Appendix. The image force in the anode-hole-injection 1/E law

Where the triangular barrier enters

Let breakdown occur when the hole fluence reaches a fixed value Q. In a constant, uniform oxide field E, an electron current density J with hole yield α = α₀ exp(−H/E) gives t_BD = Q/(αJ).

Electrons of charge −q and tunnelling mass m cross a barrier U(x), measured from the cathode Fermi level, with WKB transmission exp(−S), where S = (2/ħ)∫√(2mU) dx over the region U > 0. For a free-electron cathode at zero temperature, the supply at normal energy w below the Fermi level is proportional to w. Linearise the exponent as S + wS′, with S′ = ∂S/∂Φ and Φ the barrier height, and take the Fermi energy much larger than 1/S′. Then J ∝ ∫₀^∞ w exp(−S − wS′) dw = exp(−S)/S′², so

t_BD ∝ S′² exp(S + H/E). (1)

The assumption examined is that the barrier is a triangle, U = Φ − qEx, ending inside the oxide. It gives S = B/E and S′ = 3B/(2ΦE), with B = 4√(2m) Φ^(3/2)/(3qħ). The lifetime is then

t₀ = τ₀ exp(G/E), G = B + H, τ₀ ∝ E⁻², (2)

and the field acceleration γ = −d ln t_BD/dE is γ₀ = G/E² + 2/E.

First correction

Keep Q and α unchanged, and add to U the cathode image potential −q²/(16πεx), where ε is the permittivity screening the tunnelling electron. With z = qEx/Φ and f = q³E/(4πεΦ²) < 1,

S = (B/E)v, v(f) = (3/2)∫√(1 − z − f/(4z)) dz,

between the turning points z± = [1 ± √(1 − f)]/2. The integrand vanishes at both, so

dv/df = −(3/16)∫dz/√[z(z − z₋)(z₊ − z)] = −(3/8)K(k)/√z₊.

The substitution z = z₊ − (z₊ − z₋)sin²θ produces the complete elliptic integral K, with k² = 1 − z₋/z₊. For f ≪ 1, z₊ ≈ 1, z₋ ≈ f/4 and K ≈ ½ ln[16/(1 − k²)] ≈ L/2, where L = ln(64/f). Integrating from v(0) = 1 gives

v ≈ 1 − (3f/16)(L + 1).

Since B ∝ Φ^(3/2) and f ∝ Φ⁻², S′ is multiplied by

u = v − (4f/3) dv/df ≈ 1 + (f/16)(L − 3).

Equation (1) gives t_BD/t₀ = u² exp[−B(1 − v)/E]. To first order in f, retaining logarithms,

ln(t_BD/t₀) = −κ(L + 1) + (f/8)(L − 3), (3)

γ − γ₀ = −[κ + (f/8)(L − 4)]/E, (4)

where κ = 3Bf/(16E) = q²√(2m/Φ)/(16πεħ) is independent of field. The first term of (3) therefore multiplies τ₀ by a factor proportional to E^κ and leaves G unchanged.

Size in a power-transistor gate oxide

Model a 20 nm SiO₂ layer at 8 MV/cm with the assumed parameters Φ = 3.2 eV, m = 0.5 free-electron masses, ε = 2ε₀ and H = 80 MV/cm; the following numbers are the model's. The triangle ends at Φ/(qE) = 4.0 nm, inside the oxide, and B = 276 MV/cm, G = 356 MV/cm, f = 0.0562 and κ = 0.365.

By (3), the image force shortens the lifetime by a factor of 18.2; evaluating v and u without expansion gives 18.3. By (4), it lowers the acceleration from γ₀ = 5.82 cm/MV by 0.048 cm/MV, or 0.83%.

Most of the lifetime shift thus cancels on calibration. Matched to the corrected lifetime at 8 MV/cm and projected with the same G to 4 MV/cm, equation (2) overestimates the corrected lifetime there by a factor of 1.30.

The shortening factor t₀/t_BD is plotted against the field for Φ = 3.2 eV, m = 0.5 free-electron masses and ε = 2ε₀. Equation (3) follows the unexpanded result closely, and its first term alone, proportional to E^(−κ) with κ = 0.365, gives nearly all of the field dependence. Calibration removes the factor of 18.2 at 8 MV/cm, so only its rise to 23.7 at 4 MV/cm remains as an error of the projection.

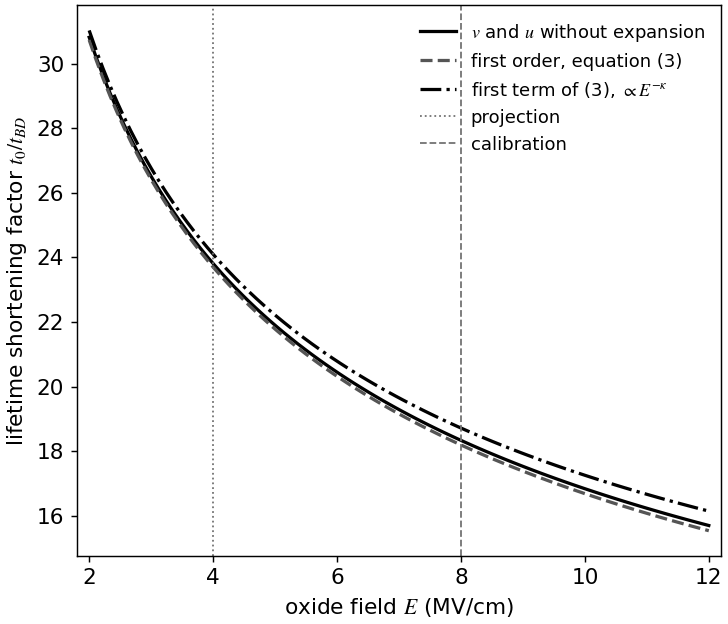

